# Appendix: Optimum uniform wire width for Elmore delay

A wider wire has less resistance but loads its driver with more capacitance. For a uniform wire between a resistive driver and a capacitive receiver, the first-moment (Elmore) delay is least at the width

$$
w_*=\sqrt{\frac{r_s\left(\tfrac12 c_fL+C_L\right)}{R_d\,c_a}} .
$$

The derivation obtains the delay from the equations of the distributed line, minimises it over the width, and evaluates the result for a line of length 1 mm.

## 1. Premises and conventions

**Wire.** The wire has length $L$ and constant width $w$. The coordinate $x$ runs from the driver at $x=0$ to the receiver at $x=L$. The sheet resistance $r_s$ is independent of $w$, so the resistance per unit length is
$$
r=\frac{r_s}{w}.
$$
The capacitance per unit length to grounded conductors is
$$
c=c_aw+c_f .
$$
Here $c_a$ is the area capacitance per unit area, and $c_f$ is the fringe capacitance per unit length, with both edges of the wire counted together. The spacing to neighbouring conductors is held fixed as $w$ changes, and $c_a$ and $c_f$ are taken as independent of $w$. Inductance and leakage are set to zero.

**Driver and receiver.** The driver is an ideal voltage source in series with a constant resistance $R_d$. The receiver is a constant capacitance $C_L$ to ground. Neither depends on $w$. All the parameters $r_s,c_a,c_f,R_d,C_L,L$ are positive.

**Excitation.** The system is uncharged for $t<0$. At $t=0$ the source steps from zero to $V_0$ and stays there.

**Delay.** Let $v(x,t)$ be the voltage on the wire. The normalised impulse response at the receiver is $h(t)=V_0^{-1}\,\partial v(L,t)/\partial t$, and the Elmore delay is its first moment,
$$
T=\int_0^\infty t\,h(t)\,dt. \tag{1}
$$

## 2. Equations of the line

Let $i(x,t)$ be the current towards the receiver. Ohm's law and charge conservation give
$$
\frac{\partial v}{\partial x}=-r\,i,\qquad \frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t}. \tag{2}
$$
The conditions at the two ends are
$$
V_0-v(0,t)=R_d\,i(0,t),\qquad i(L,t)=C_L\frac{\partial v(L,t)}{\partial t}. \tag{3}
$$

It is convenient to use the voltage still missing, $u(x,t)=V_0-v(x,t)$. Integrating Ohm's law from the driver to $x$ gives
$$
u(x,t)=R_d\,i(0,t)+\int_0^x r\,i(x',t)\,dx'. \tag{4}
$$

## 3. Decay of the missing voltage

The time integrals below require $u$ to decay fast enough. Define
$$
E(t)=\frac12\int_0^L c\,u^2\,dx+\frac12C_L\,u(L,t)^2 .
$$
Equations (2) imply $c\,\partial u/\partial t=\partial i/\partial x$ and $\partial u/\partial x=r\,i$. Integration by parts therefore gives
$$
\int_0^L c\,u\,\frac{\partial u}{\partial t}\,dx
=u(L,t)\,i(L,t)-u(0,t)\,i(0,t)-\int_0^L r\,i^2\,dx .
$$
The load contributes $C_Lu(L,t)\,\partial u(L,t)/\partial t=-u(L,t)\,i(L,t)$, which cancels the first term on the right. With $u(0,t)=R_d\,i(0,t)$,
$$
\frac{dE}{dt}=-P,\qquad P=R_d\,i(0,t)^2+\int_0^L r\,i^2\,dx .
$$

Applying the Cauchy–Schwarz inequality to (4) gives $u(x,t)^2\le(R_d+rL)P$ at every $x$. Inserting this bound in the definition of $E$ yields
$$
E\le\frac{\tau}{2}P,\qquad \tau=(R_d+rL)(cL+C_L).
$$
Hence $dE/dt\le-2E/\tau$, and
$$
E(t)\le E(0)\,e^{-2t/\tau}.
$$
Since $C_Lu(L,t)^2\le2E(t)$, the missing voltage at the receiver is bounded by a constant times $e^{-t/\tau}$. In particular, $t\,u(L,t)\to0$ as $t\to\infty$.

Because $h=-V_0^{-1}\partial u(L,t)/\partial t$, integrating (1) by parts now gives
$$
T=\frac1{V_0}\int_0^\infty u(L,t)\,dt. \tag{5}
$$
The boundary term vanishes at $t=0$ through the factor $t$, and at infinity through the decay just shown.

## 4. Elmore delay from the transferred charge

Let $q(x,t)=\int_0^t i(x,t')\,dt'$ be the charge that has passed $x$ by time $t$. By charge conservation it equals the charge stored beyond $x$:
$$
q(x,t)=\int_x^L c\,v(x',t)\,dx'+C_Lv(L,t).
$$
Its difference from the value reached with $v=V_0$ everywhere is
$$
V_0\left[c(L-x)+C_L\right]-q(x,t)
=\int_x^Lc\,u\,dx'+C_Lu(L,t).
$$
By the Cauchy–Schwarz inequality, the magnitude of the right-hand side is at most $\sqrt{2(cL+C_L)E(t)}$. This bound does not depend on $x$ and tends to zero. The transferred charge therefore converges uniformly in $x$ to
$$
Q(x)=V_0\left[c(L-x)+C_L\right]. \tag{6}
$$

Now set $x=L$ in (4) and integrate from zero to $t$:
$$
\int_0^t u(L,t')\,dt'=R_d\,q(0,t)+\int_0^L r\,q(x,t)\,dx .
$$
Uniform convergence permits the limit $t\to\infty$ inside the space integral. Division by $V_0$ and use of (5) and (6) give
$$
T=R_d(cL+C_L)+r\int_0^L\left[c(L-x)+C_L\right]dx .
$$
The integral equals $\tfrac12cL^2+C_LL$, so
$$
T=R_d(cL+C_L)+rL\left(\tfrac12cL+C_L\right). \tag{7}
$$

The driver resistance carries the charge of the whole wire and the load. An element of wire resistance carries the charge stored beyond it. Averaged over the length, this is half the wire's charge plus the load's charge, which is the origin of the factor $\tfrac12$.

## 5. The same moment from the transfer function

A Laplace transformation gives a second route to (7). Let $H(s)=\int_0^\infty h(t)e^{-st}\,dt$. Integration by parts with $u(L,0)=V_0$ gives
$$
H(s)=1-\frac{s}{V_0}\int_0^\infty u(L,t)e^{-st}\,dt .
$$
Since $u(L,t)$ decays exponentially, $H(s)=1-sT+O(s^2)$ near $s=0$.

With $k=\sqrt{src}$, the transformed line equations have the solution
$$
\frac{\hat v(x)}{\hat v(L)}=\cosh k(L-x)+\frac{s\,r\,C_L}{k}\sinh k(L-x).
$$
This satisfies $\hat v''=k^2\hat v$ and the load condition $-\hat v'(L)/r=sC_L\hat v(L)$. Adding the voltage drop across the driver resistance gives
$$
\frac1{H(s)}=\cosh kL+\frac{s\,r\,C_L}{k}\sinh kL
+R_d\left(\frac{k}{r}\sinh kL+sC_L\cosh kL\right).
$$
To first order in $s$, the four terms are
$$
1+\tfrac12s\,rcL^2,\qquad s\,rLC_L,\qquad s\,R_dcL,\qquad s\,R_dC_L .
$$
Thus $1/H=1+sT+O(s^2)$ with exactly the $T$ of (7).

## 6. Dependence on width

Substitution of $r=r_s/w$ and $c=c_aw+c_f$ into (7) gives
$$
T(w)=R_d\left[(c_aw+c_f)L+C_L\right]
+\frac{r_sL}{w}\left[\tfrac12(c_aw+c_f)L+C_L\right].
$$
Collecting powers of $w$,
$$
T(w)=T_0+Aw+\frac Bw, \tag{8}
$$
where
$$
\begin{aligned}
T_0&=R_d(c_fL+C_L)+\tfrac12r_sc_aL^2,\\
A&=R_dc_aL,\\
B&=r_sL\left(\tfrac12c_fL+C_L\right).
\end{aligned}
$$

The product of wire resistance and wire area capacitance contributes $\tfrac12r_sc_aL^2$. Its two factors vary as $1/w$ and $w$, so this contribution does not influence the optimum. The driver's charging of the fringe and load capacitances is also independent of width.

## 7. The minimum

Completing the square in (8) gives, for every $w>0$,
$$
T(w)=T_0+2\sqrt{AB}+\left(\sqrt{Aw}-\sqrt{\frac Bw}\right)^2. \tag{9}
$$
The square is non-negative and vanishes at the single positive width $w_*=\sqrt{B/A}$. This is therefore the unique global minimum. Inserting $A$ and $B$, and cancelling their common factor $L$, gives
$$
\boxed{\,w_*=\sqrt{\frac{r_s\left(\tfrac12c_fL+C_L\right)}{R_dc_a}}\,} \tag{10}
$$
and the least delay
$$
T_*=R_d(c_fL+C_L)+\tfrac12r_sc_aL^2
+2L\sqrt{R_dr_sc_a\left(\tfrac12c_fL+C_L\right)}. \tag{11}
$$

The derivative $T'(w)=A-B/w^2$ is negative below $w_*$ and positive above it. If the width is restricted to $w_{\min}\le w\le w_{\max}$, the best permitted width is consequently $w_*$ when it lies in the interval, and otherwise the endpoint nearer to it.

## 8. Consequences

**Balance of delays.** At the optimum $Aw_*=B/w_*$, or
$$
R_d\,(c_aw_*L)=\frac{r_sL}{w_*}\left(\tfrac12c_fL+C_L\right). \tag{12}
$$
The delay from the driver charging the area capacitance equals the delay from the wire resistance charging the fringe and load capacitances.

**Dependence on length.** Squaring (10) gives
$$
w_*^2=\frac{r_sC_L}{R_dc_a}+\frac{r_sc_f}{2R_dc_a}L .
$$
The squared optimum width increases linearly with length. The load and fringe terms are equal at $L=2C_L/c_f$. For fixed values of the other parameters, $w_*$ tends to a constant as $L\to0$ and grows as $\sqrt L$ as $L\to\infty$.

**Departure from the optimum.** Let $w=\sigma w_*$ with $\sigma>0$. Equation (8) then gives
$$
T(\sigma w_*)-T_*=\sqrt{AB}\,\frac{(\sigma-1)^2}{\sigma}. \tag{13}
$$
The right-hand side is unchanged by $\sigma\to1/\sigma$. A wire that is too wide by a given factor and one that is too narrow by the same factor have equal delays. For a factor of two, the excess is $\tfrac12\sqrt{AB}$.

## 9. Numerical illustration

Consider a model top-level metal line of length $L=$ 1 mm, driven through $R_d=$ 100 Ω. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Sheet resistance $r_s$ | 0.02 Ω per square |
| Area capacitance $c_a$ | 0.04 fF/µm² |
| Fringe capacitance $c_f$, both edges | 0.1 fF/µm |
| Load capacitance $C_L$ | 20 fF |

Half the fringe capacitance is $\tfrac12c_fL=$ 50 fF. Together with the load, it gives 70 fF for the bracket in (10). The optimum width is therefore
$$
w_*=\text{0.592 µm}.
$$

At this width the wire resistance is 33.8 Ω and the area capacitance is 23.7 fF. Each side of the balance (12) equals 2.37 ps. The width-independent part of the delay is $T_0=$ 12.4 ps, and (11) gives
$$
T_*=\text{17.1 ps}.
$$

Equation (7), evaluated directly at half, one and two times the optimum width, gives the following values. The driver term is $R_d(cL+C_L)$, and the wire term is $rL(\tfrac12cL+C_L)$.

| Width | $w$ (µm) | Wire resistance (Ω) | Driver term (ps) | Wire term (ps) | $T$ (ps) |
|---|---:|---:|---:|---:|---:|
| $w_*/2$ | 0.296 | 67.6 | 13.2 | 5.13 | 18.3 |
| $w_*$ | 0.592 | 33.8 | 14.4 | 2.77 | 17.1 |
| $2w_*$ | 1.18 | 16.9 | 16.7 | 1.58 | 18.3 |

Halving and doubling the width both add 1.18 ps to the least delay, as (13) requires. For this model line, the optimum uniform width is 0.592 µm and its Elmore delay is 17.1 ps.

The rising term $Aw$ and the falling term $B/w$ cross at $w_*$, directly below the minimum of the total delay $T(w)$. All three are plotted against the wire width from (8), with $L=$ 1 mm, $R_d=$ 100 Ω and the assumed parameters of this section held fixed. The horizontal line marks the width-independent part $T_0$, which makes up most of the delay at the optimum.

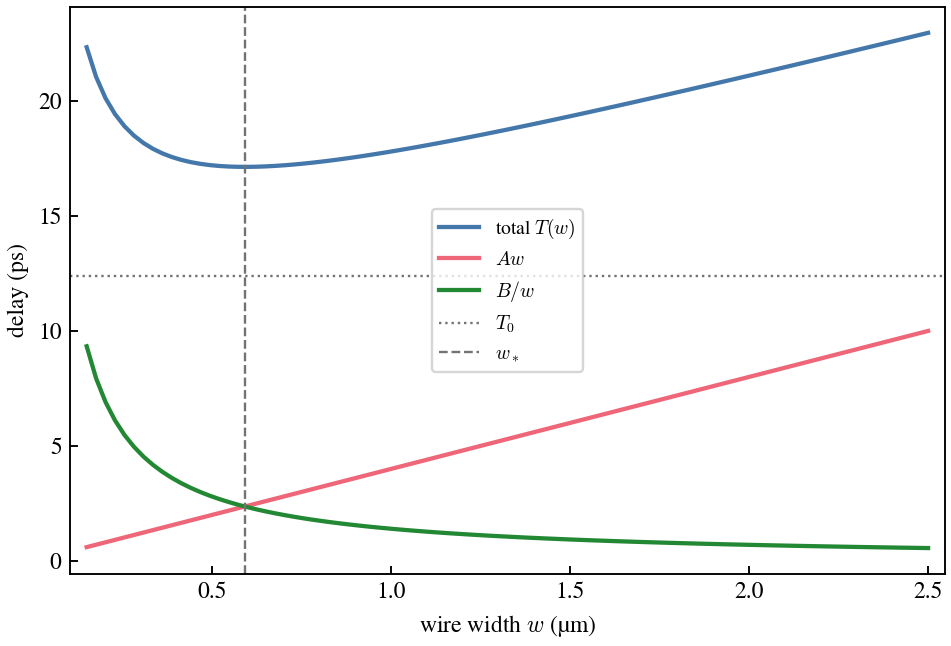

